# Habit plane and twin fraction from two variants

Dear colleague,

Two variants are enough to make a cubic parent crystal meet its orthorhombic product along a plane, and for the right choice of axes everything can be solved by hand. I take a model memory oxide whose principal stretches lie along the cube edges. Here is the calculation, followed by its comparison with the general theorem.

## The model

All vectors refer to the cube edges, and $a\otimes n$ is the matrix with entries $a_in_j$. The two variants are

$$U=\mathrm{diag}(p,q,r),\qquad V=\mathrm{diag}(q,p,r),$$

with positive stretches, $p\neq q$, and none of them equal to 1. I use the assumed values $p=$ 0.98, $q=$ 1.05 and $r=$ 0.99.

The variants form a twin if a rotation $Q$ gives $QV-U=a\otimes n$. With $n=(1,1,0)/\sqrt2$ and $t=(1,-1,0)/\sqrt2$, a solution is

$$a=\frac{2(q^2-p^2)}{p^2+q^2}\,Ut,\qquad |a|^2=\frac{2(q^2-p^2)^2}{p^2+q^2}.$$

Indeed $(U+a\otimes n)^T(U+a\otimes n)=V^2$ and $\det(U+a\otimes n)=pqr>0$, so $U+a\otimes n$ is a rotation times $V$.

A stack of twin layers with volume fraction $f$ of $V$ and $1-f$ of $U$ has the average deformation $F=U+f\,a\otimes n$. I ask that this average fit the undeformed parent on a plane with unit normal $m$:

$$RF=I+b\otimes m,$$

where $R$ is a rotation.

## Solving for the twin fraction

Put $C=F^TF$. If the fit exists, then

$$C-I=m\otimes c+c\otimes m,\qquad c=b+\tfrac12|b|^2m.$$

This matrix has the eigenvalues $0$ and $c\cdot m\pm|c|$. So $C-I$ must have one zero eigenvalue, and the product of the other two must not be positive.

In the model,

$$C=U^2+f(V^2-U^2)-f(1-f)|a|^2\,n\otimes n .$$

The third axis decouples, with eigenvalue $r^2\neq1$. The remaining 2×2 block has determinant $p^2q^2$ and trace $p^2+q^2-f(1-f)|a|^2$. Therefore

$$\det(C-I)=(r^2-1)\left[(p^2-1)(q^2-1)+f(1-f)|a|^2\right],$$

and the bracket must vanish:

$$f(1-f)=\frac{(1-p^2)(q^2-1)(p^2+q^2)}{2(q^2-p^2)^2}.$$

The stretch $r$ has dropped out of the twin fraction. For the assumed stretches the smaller root is $f=$ 0.2935. The other root, $1-f$, exchanges the shares of the two variants.

At a root, the block has eigenvalues $1$ and $p^2q^2$. The sign condition becomes

$$(r^2-1)(1-p^2q^2)\ge0 .$$

Its left side is 0.00117 here, so the model passes.

## The habit plane

Our numbers have $pq>1>r$. Write $K=(1-p^2)(q^2-1)$, which is positive, and

$$c_1=p^2-1+f(q^2-p^2)-\tfrac12K,\qquad c_2=q^2-1-f(q^2-p^2)-\tfrac12K .$$

These are the first two diagonal entries of $C-I$; the off-diagonal entry between them is $-K/2$. The block of $C-I$ has zero determinant and positive trace $p^2q^2-1$, so $c_1,c_2\ge0$ and $c_1c_2=K^2/4$. Hence

$$x\cdot(C-I)x=(\sqrt{c_1}\,x_1-\sqrt{c_2}\,x_2)^2-(1-r^2)x_3^2 .$$

A difference of two squares vanishes on two planes, whose unit normals are

$$m=\frac{(\sqrt{c_1},\,-\sqrt{c_2},\,\pm\sqrt{1-r^2})}{\sqrt{p^2q^2-r^2}} .$$

On either plane $F$ preserves all lengths and angles. A rotation $R$ can therefore bring every vector of the plane back to itself, and $RF-I$ then has the form $b\otimes m$. This proves that the fit exists. For $pq<1<r$ the quadratic form is again a difference of two squares, with the signs reversed, and the same argument applies.

For the model, $m$ has the components 0.0298, −0.864 and ±0.503.

The determinant and trace also give the shape strain:

$$b\cdot m=pqr-1,\qquad |b|=|pq-r| .$$

The vector itself is $b=(C-I)m-(b\cdot m+|b|^2)m$. For the upper sign its components are 0.00115, −0.0334 and −0.0202, and its length is 0.0390. The part normal to the habit plane is 0.0187; the part within the plane is $\sqrt{(p^2q^2-1)(1-r^2)}=$ 0.0342.

## Comparison with the general statement

The theorem of Ball and James covers two symmetry-related variants that satisfy the twinning equation, with $|n|=1$ and no eigenvalue of $U$ equal to 1. Define

$$\delta=a\cdot U(U^2-I)^{-1}n .$$

A fit with some $f$ between 0 and 1 exists if and only if

$$\delta\le-2,\qquad \mathrm{tr}\,U^2-\det U^2-2+\frac{|a|^2}{2\delta}\ge0,$$

and then $f=\frac12\left(1-\sqrt{1+2/\delta}\right)$ or $1-f$.

Inserting our matrices gives

$$\delta=\frac{|a|^2}{2(p^2-1)(q^2-1)},$$

so the model equation for $f$ reads $f(1-f)=-1/(2\delta)$. It has a root between 0 and 1 exactly when $\delta\le-2$, because $f(1-f)$ cannot exceed $1/4$ and $f=0$ and $f=1$ are excluded. The second expression reduces to $(r^2-1)(1-p^2q^2)$, the sign condition found above.

| Quantity | Solved in the model | General formula |
|---|---|---|
| Twin fraction $f$ | 0.2935 | 0.2935 |
| Second condition, left side | 0.00117 | 0.00117 |

The value of $\delta$ is −2.412.

## Which stretches are allowed?

For $p$ and $q$ on opposite sides of 1, $\delta\le-2$ is equivalent to

$$(p^2+q^2-2)(2p^2q^2-p^2-q^2)\ge0 .$$

Both factors are non-negative when $p^{-2}+q^{-2}\le2$, which forces $pq>1$ because $p\neq q$. Both are non-positive when $p^2+q^2\le2$, which forces $pq<1$. Combined with the sign condition, this leaves two orthorhombic cases:

- $p^{-2}+q^{-2}\le2$ with $r<1$;
- $p^2+q^2\le2$ with $r>1$.

Our model belongs to the first, with $p^{-2}+q^{-2}=$ 1.948.

The tetragonal variant $U=\mathrm{diag}(\eta_1,\eta_1,\eta_2)$ follows after relabelling the axes, with $p=r=\eta_1$ and $q=\eta_2$. It requires

- $\eta_1<1<\eta_2$ and $\eta_1^{-2}+\eta_2^{-2}\le2$, or
- $\eta_2<1<\eta_1$ and $\eta_1^2+\eta_2^2\le2$.

Equality is allowed and gives $f=1/2$.

A second assumed pair, $p=$ 0.96 and $q=$ 1.04, shows how the fit can fail. Here $p^2+q^2=$ 2.003 and $p^{-2}+q^{-2}=$ 2.010, both above 2. The equation would need $f(1-f)=$ 0.2503, more than $1/4$. No single stack of twin layers with the average $F=U+f\,a\otimes n$ then fits the parent, whatever the value of $r\neq1$.

Which pairs of stretches with $p<1<q$ allow a fit? The plot shows the two limiting curves in the plane of $p$ and $q$: a fit needs $r<1$ on or above the upper curve and $r>1$ on or below the lower one, while between them no $r\neq1$ helps. The model with $p=$ 0.98 and $q=$ 1.05 lies above both curves, and the second pair falls in the narrow gap, which closes towards $p=q=1$.

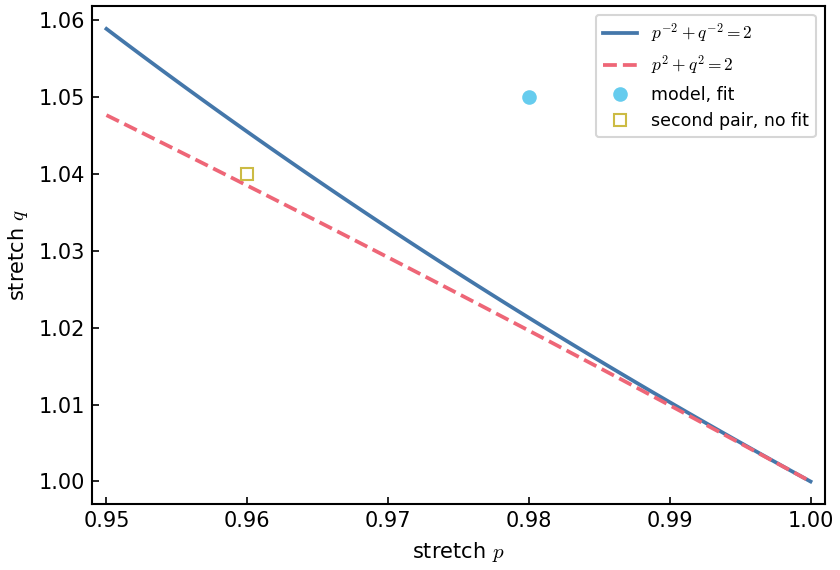

For your own crystal, first measure the three stretches. If they lie along the cube edges, $p$ and $q$ fix the twin fraction, and $r$ then completes the habit plane.